# An Atom Carried Through a Bloch Wave

Atom A is carried along $x$ through one cell of edge $a=7$ bohr. A single electron occupies a model state of two plane waves, with wavevectors $k$ and $k+2\pi/a$, held fixed while the atom moves. The atom's nonlocal pseudopotential senses the electron through one complex number, the projection $P$ of the state on an $s$ function centred on the atom. The energy is $D|P|^2$, with $D=1.84$ Ha$^{-1}$. In panel (a), follow the teal path from the point marked 0.

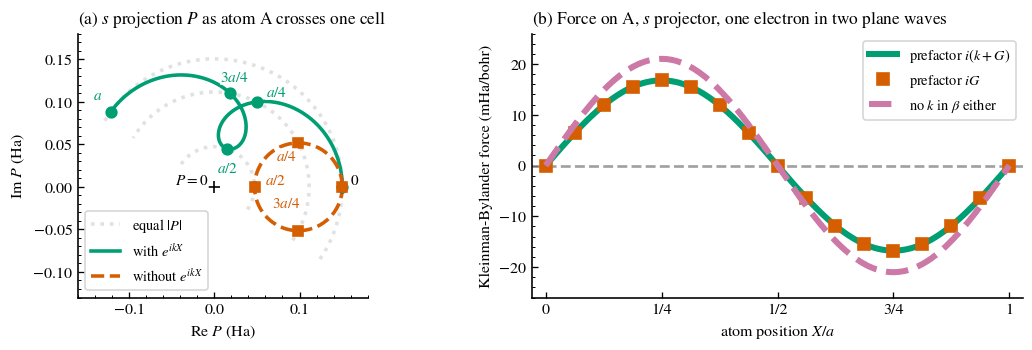

After a full cell the atom has reached an equivalent site, yet the teal path has not closed. Its end lies on the same dotted circle as its start, turned about the cross by the angle $ka$; measure that angle and you have $k$. Removing the factor $e^{ikX}$ undoes the turning and leaves the closed orange loop. At each marked position, the teal and orange points share a circle, and so an energy.

Between 0 and $a/2$ the atom does change circles. The radius falls from about 0.15 to 0.05 Ha, which releases

$$1.84\,(0.15^2-0.05^2)\approx 0.037\ \text{Ha}.$$

Spread over 3.5 bohr, this is a mean force of about 10.5 mHa/bohr. With two plane waves $|P|^2$ varies as a cosine, so the force is a sine, whose peak is $\pi/2$ times the mean over its positive half. Compare that peak with the two curves in panel (b).

The curve that passes this test also runs through the orange squares, for which the derivative of each wave carries $iG$ instead of $i(k+G)$, where $G$ is 0 or $2\pi/a$. The omitted part, $ikP$, is perpendicular to $P$ in the complex plane: it moves $P$ along its circle and does no work.

The curve that fails has also lost $k$ from the form factor $\beta(k+G)$, the weight with which the projector picks up each wave. There $k$ rescales the two waves unequally, which no common rotation can undo.